\section*{How far above a variational estimate can the conductivity lie?}

\subsection*{Question}

I am modelling an aluminium interconnect line in which impurities and phonons both scatter the electrons. The linearised Boltzmann equation reads $P\Phi=X$, where $P$ is the sum of the impurity operator $H$ and the phonon operator $K$. A trial function $\Phi$ gives me the variational lower bound $2\langle\Phi,X\rangle-\langle\Phi,P\Phi\rangle$ on the conductivity. I can invert $H$, but not $P$. Can the residual $R=X-P\Phi$ tell me how far above that bound the conductivity may lie? And does it spoil the argument that elastic impurity scattering leaves every function of energy alone unrelaxed?

\subsection*{Answer}

Yes, the residual gives an upper bound. The unrelaxed functions do no harm once the equation is restricted to the functions that carry current.

\textbf{Premises.} Let $P$ and $H$ be bounded self-adjoint operators on a real Hilbert space, with
\begin{equation}
P\ \ge\ H\ \ge\ \lambda_{\min}>0 .
\label{prem}
\end{equation}
Here $A\ge B$ means $\langle\psi,A\psi\rangle\ge\langle\psi,B\psi\rangle$ for all $\psi$, and $\lambda_{\min}$ is the lower edge of the spectrum of $H$. Both operators then have bounded inverses. Let $\sigma=\langle X,P^{-1}X\rangle$.

\textbf{Claim.} For every trial function $\Phi$, with $R=X-P\Phi$,
\begin{equation}
L\ \le\ \sigma\ \le\ L+\langle R,H^{-1}R\rangle ,\qquad L=2\langle\Phi,X\rangle-\langle\Phi,P\Phi\rangle ,
\label{claim}
\end{equation}
and the width of this bracket is at most $\|R\|^2/\lambda_{\min}$.

\subsubsection*{1. Proof}

Since $P^{-1}R=P^{-1}X-\Phi$ and $P$ is self-adjoint,
\begin{align}
\langle R,P^{-1}R\rangle
&=\langle X-P\Phi,\;P^{-1}X-\Phi\rangle\nonumber\\
&=\sigma-\langle X,\Phi\rangle-\langle \Phi,X\rangle+\langle\Phi,P\Phi\rangle
=\sigma-L .
\label{ident}
\end{align}
So the error of the variational estimate is $\langle R,P^{-1}R\rangle$. It is non-negative because $P^{-1}$ is positive, which proves the lower bound.

For the upper bound $P^{-1}$ has to be replaced by $H^{-1}$. Let $A$ be any self-adjoint operator with a positive lower bound. Expanding the square gives
\begin{equation}
\langle R,A^{-1}R\rangle-\bigl(2\langle\psi,R\rangle-\langle\psi,A\psi\rangle\bigr)
=\langle\psi-A^{-1}R,\;A(\psi-A^{-1}R)\rangle\ \ge 0 ,
\end{equation}
with equality at $\psi=A^{-1}R$. Therefore
\begin{equation}
\langle R,A^{-1}R\rangle=\max_\psi\bigl(2\langle\psi,R\rangle-\langle\psi,A\psi\rangle\bigr).
\label{max}
\end{equation}
Making $A$ larger lowers the bracket for each $\psi$, and hence lowers the maximum. Applied to $P\ge H$ and then to $H\ge\lambda_{\min}$, this yields
\begin{equation}
\langle R,P^{-1}R\rangle\ \le\ \langle R,H^{-1}R\rangle\ \le\ \frac{\|R\|^2}{\lambda_{\min}} .
\label{order}
\end{equation}
Inserting \eqref{order} in \eqref{ident} completes the proof.

\subsubsection*{2. The Boltzmann equation in this form}

Let the electrons have charge $-e$, let the field $E$ point along $x$, and keep the phonons in equilibrium. With $w_k=-\partial f_0/\partial\varepsilon=f_0(1-f_0)/k_BT$, write the distribution as
\begin{equation}
f_k=f_0-eE\,w_k\Phi_k .
\end{equation}
Let $W_{kk'}$ be the transition rate from $k$ to $k'$. Detailed balance makes $\Gamma_{kk'}=f_0(k)\,[1-f_0(k')]\,W_{kk'}$ symmetric. To first order in $E$, the collision term equals $eE\,w_k(P\Phi)_k$ with
\begin{equation}
(P\Phi)_k=\frac{1}{k_BT\,w_k}\sum_{k'}\Gamma_{kk'}(\Phi_k-\Phi_{k'})
=\sum_{k'}W_{kk'}\frac{1-f_0(k')}{1-f_0(k)}(\Phi_k-\Phi_{k'}) .
\label{coll}
\end{equation}
The field term is $eE\,w_kv_x$, so the steady state obeys $P\Phi=X$ with $X=v_x$. Define
\begin{equation}
\langle A,B\rangle=2e^2\!\int\!\frac{d^3k}{(2\pi)^3}\,w_kA_kB_k ,
\end{equation}
where the factor 2 counts spin. The current density divided by $E$ is then $\langle X,\Phi\rangle=\langle X,P^{-1}X\rangle=\sigma$.

Each scattering mechanism contributes a term of the form \eqref{coll}. Its quadratic form is a sum of $\Gamma_{kk'}(\Phi_k-\Phi_{k'})^2$ with positive weights. Hence $K\ge0$, and $P=H+K\ge H$.

Now to the unrelaxed functions. For elastic scattering, \eqref{coll} vanishes on any function of energy alone, so $H$ has no inverse on the full space. Assume an isotropic band and rates that depend on $|k|$, $|k'|$ and the angle $\Theta$ between $k$ and $k'$. Averaging $\cos\theta'$ over the azimuth around $k$ gives $\cos\Theta\cos\theta$, where $\theta$ and $\theta'$ are the angles of $k$ and $k'$ to the field. Thus $H$ and $K$ map functions $\varphi(\varepsilon)\cos\theta$ into functions of the same kind. Since $X$ belongs to this space, the whole problem can be solved in it. There
\begin{equation}
H\,\varphi\cos\theta=\frac{1}{\tau_i}\,\varphi\cos\theta,\qquad
\frac1{\tau_i}=\sum_{k'}W^{\rm imp}_{kk'}(1-\cos\Theta)>0 .
\end{equation}

Take velocity, density of states, $\tau_i$ and scattering geometry at the Fermi surface, and let $x=(\varepsilon-\mu)/k_BT$ run over the real line. Put $\Phi=v_F\tau_i\,u(x)\cos\theta$. With
\begin{equation}
(u,v)=\int_{-\infty}^{\infty}\frac{u(x)\,v(x)}{4\cosh^2(x/2)}\,dx,\qquad (1,1)=1,\qquad
\sigma_i=\frac{ne^2\tau_i}{m_e}
\end{equation}
for free electrons of density $n$, the claim \eqref{claim} becomes
\begin{equation}
2(u,1)-(u,\hat Pu)\ \le\ \frac{\sigma}{\sigma_i}\ \le\ 2(u,1)-(u,\hat Pu)+(r,r),
\label{reduced}
\end{equation}
where $\hat P=1+\hat K$, $\hat K=\tau_iK$ and $r=1-\hat Pu$. Here $H$ is a multiple of the identity and $\lambda_{\min}=1/\tau_i$, so the width in \eqref{claim} equals $\|R\|^2/\lambda_{\min}$.

\subsubsection*{3. The phonon operator}

Assume one Debye branch $\omega=sq$ with $q\le q_D$ and $k_B\Theta_D=\hbar sq_D$, a squared matrix element $Cq/V$ (with $V$ the crystal volume), and no umklapp processes. On the Fermi sphere $q^2=2k_F^2(1-\cos\Theta)$, so the element of solid angle is $2\pi q\,dq/k_F^2$. The golden rule then gives the rate per interval $dq$
\begin{equation}
\frac{C}{2\pi\hbar^2v_F}\,q^2dq\times
\begin{cases}N & \text{(absorption)}\\ N+1 & \text{(emission)}\end{cases}
\end{equation}
with $N=1/(e^{z}-1)$ and $z=\hbar\omega/k_BT$. Let $t=T/\Theta_D$. Then $q=q_Dtz$, and with $\Gamma_0=Cq_D^3/(2\pi\hbar^2v_F)$ the prefactor becomes $\Gamma_0t^3z^2dz$.

The occupation factors of \eqref{coll} combine as
\begin{equation}
N\,\frac{1-f_0(x+z)}{1-f_0(x)}=\frac{\cosh(x/2)}{2\sinh(z/2)\cosh\frac{x+z}{2}},\qquad
(N+1)\frac{1-f_0(x-z)}{1-f_0(x)}=\frac{\cosh(x/2)}{2\sinh(z/2)\cosh\frac{x-z}{2}} .
\end{equation}
Absorption and emission therefore merge into one integral over $y=x'-x$:
\begin{equation}
(\hat Ku)(x)=a\!\int_{-1/t}^{1/t}\!\!dy\,\frac{y^2\cosh(x/2)}{2|\sinh(y/2)|\cosh\frac{x+y}{2}}
\Bigl[u(x)-(1-bt^2y^2)\,u(x+y)\Bigr],
\label{K}
\end{equation}
\begin{equation}
a=\tau_i\Gamma_0t^3,\qquad b=\frac{q_D^2}{2k_F^2}=\frac12\Bigl(\frac2Z\Bigr)^{2/3}.
\end{equation}
The last step uses $q_D^3=6\pi^2N_a$ and $k_F^3=3\pi^2ZN_a$ for $Z$ conduction electrons per atom and $N_a$ atoms per volume.

Multiplying \eqref{K} by the weight $1/[4\cosh^2(x/2)]$ gives a kernel symmetric in $x$ and $x'=x+y$:
\begin{equation}
(u,\hat Ku)=\frac a2\iint\!dx\,dy\,F\,\bigl[u^2+u'^2-2(1-bt^2y^2)uu'\bigr],\qquad
F=\frac{y^2}{8|\sinh\frac y2|\cosh\frac x2\cosh\frac{x'}2},
\label{form}
\end{equation}
with $u'=u(x')$ and $|y|\le1/t$. For $b\le2$ the factor $1-bt^2y^2=\cos\Theta$ lies between $-1$ and $1$, so the bracket lies between $0$ and $2(u^2+u'^2)$. Moreover $\cosh(x/2)\le e^{|y|/2}\cosh(x'/2)$, which keeps the integral of $F$ over $y$ below a constant times the weight. Hence $\hat K$ is bounded and non-negative, and all premises hold.

\subsubsection*{4. The bracket from a constant trial function}

Let $u=c$. Then $\hat Ku=c\,\kappa(x)$ with
\begin{equation}
\kappa(x)=g\int_{-1/t}^{1/t}\!dy\,\frac{y^4\cosh(x/2)}{2|\sinh(y/2)|\cosh\frac{x+y}{2}},\qquad g=\tau_i\Gamma_0\,b\,t^5 .
\end{equation}
Averages of $\kappa$ need one overlap integral. From
\begin{equation}
\frac{\sinh(y/2)}{\cosh\frac x2\cosh\frac{x+y}2}=\tanh\frac{x+y}2-\tanh\frac x2
\end{equation}
and the integral $2y$ of the right side over all $x$ follows
\begin{equation}
\int_{-\infty}^{\infty}\frac{dx}{4\cosh\frac x2\cosh\frac{x+y}2}=G(y),\qquad G(y)=\frac{y}{2\sinh(y/2)} .
\label{overlap}
\end{equation}
The mean of $\kappa$ is therefore
\begin{equation}
M=(1,\kappa)=g\int_0^{1/t}\frac{y^5}{2\sinh^2(y/2)}\,dy .
\label{M}
\end{equation}
In $(\kappa,\kappa)$ the factor $\cosh^2(x/2)$ cancels the weight. After a shift of $x$, \eqref{overlap} applies again. Collecting the signs of $y$ and $y'$ gives
\begin{equation}
(\kappa,\kappa)=g^2\!\int_0^{1/t}\!\!\int_0^{1/t}\!\frac{y^4y'^4}{2\sinh\frac y2\sinh\frac{y'}2}\bigl[G(y-y')+G(y+y')\bigr]dy\,dy' .
\label{kk}
\end{equation}

The lower bound $2c-c^2(1+M)$ is largest at $c=1/(1+M)$. The residual is then $r=(M-\kappa)/(1+M)$, and \eqref{reduced} reads
\begin{equation}
\frac1{1+M}\ \le\ \frac{\sigma}{\sigma_i}\ \le\ \frac1{1+M}+\frac{S^2}{(1+M)^2},\qquad S^2=(\kappa,\kappa)-M^2 .
\label{final}
\end{equation}
The width is set by the variance of $\kappa$, that is, by how unevenly phonons relax electrons of different energy. In terms of resistivity, the left inequality says $1/\sigma\le(1+M)/\sigma_i$. Since $M\propto\tau_i$, the term $M/\sigma_i$ does not depend on the impurities. The sum of an impurity term and this phonon term is thus an upper bound on the model's resistivity.

\subsubsection*{5. Numbers for an aluminium line}

Take $T=77$ K and the compiled Debye temperature of Al, $\Theta_D=428$ K (listed by Wikipedia, temperature not stated). The other parameters are assumed, and the line is treated as bulk metal:
\begin{itemize}
\item impurity time $\tau_i=20$ fs,
\item phonon scale $1/\Gamma_0=1.0$ fs,
\item $Z=3$ conduction electrons per atom,
\item free electrons of density $n=180$ nm$^{-3}$.
\end{itemize}

Equations \eqref{M} and \eqref{kk} give $M=0.1784$ and $S^2=0.02958$. The bracket \eqref{final} is
\begin{equation}
0.8486\ \le\ \frac{\sigma}{\sigma_i}\ \le\ 0.8699 .
\end{equation}
Its width is 2.5\,\% of the lower bound. The upper end also improves on $\sigma\le\sigma_i$, which is what \eqref{claim} gives for $\Phi=0$.

The plot below shows both ends of \eqref{final} against the impurity time $\tau_i$, with $T=77$ K, $\Theta_D=428$ K, $1/\Gamma_0=1.0$ fs and $Z=3$ held fixed. The bounds nearly coincide when impurities dominate and separate as $\tau_i$ grows. For long $\tau_i$ the upper bound even rises again, while the lower one keeps falling.

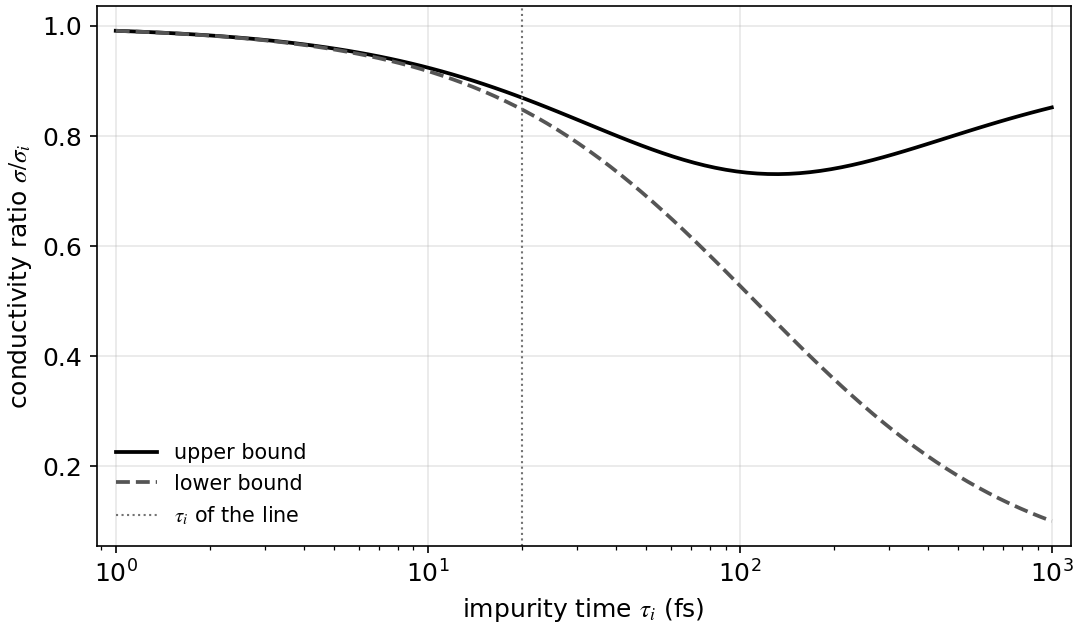

The two sides of \eqref{claim} hold for every trial function, so each side may use its own. Let $u=c_0+c_1x^2$ on the left. The required elements of $\hat P$ are
\begin{equation}
P_{00}=1+M,\qquad P_{01}=\frac{\pi^2}3+(x^2,\kappa),\qquad P_{11}=\frac{7\pi^4}{15}+(x^2,\hat Kx^2),
\end{equation}
with the last term taken from \eqref{form}. Maximising over $c_0$ and $c_1$ gives
\begin{equation}
\frac{\sigma}{\sigma_i}\ \ge\ \frac1{P_{00}}+\frac{\bigl(\pi^2/3-P_{01}/P_{00}\bigr)^2}{P_{11}-P_{01}^2/P_{00}}=0.8527 .
\end{equation}
This lies inside the first bracket and narrows it from below. With $1/\sigma_i=9.86$ $\Omega\,$nm, the resistivity of the model line satisfies
\begin{equation}
11.33\ \Omega\,\mathrm{nm}\ \le\ \frac1\sigma\ \le\ 11.56\ \Omega\,\mathrm{nm} .
\end{equation}
The operator $P$ was applied to trial functions and never inverted on the full space.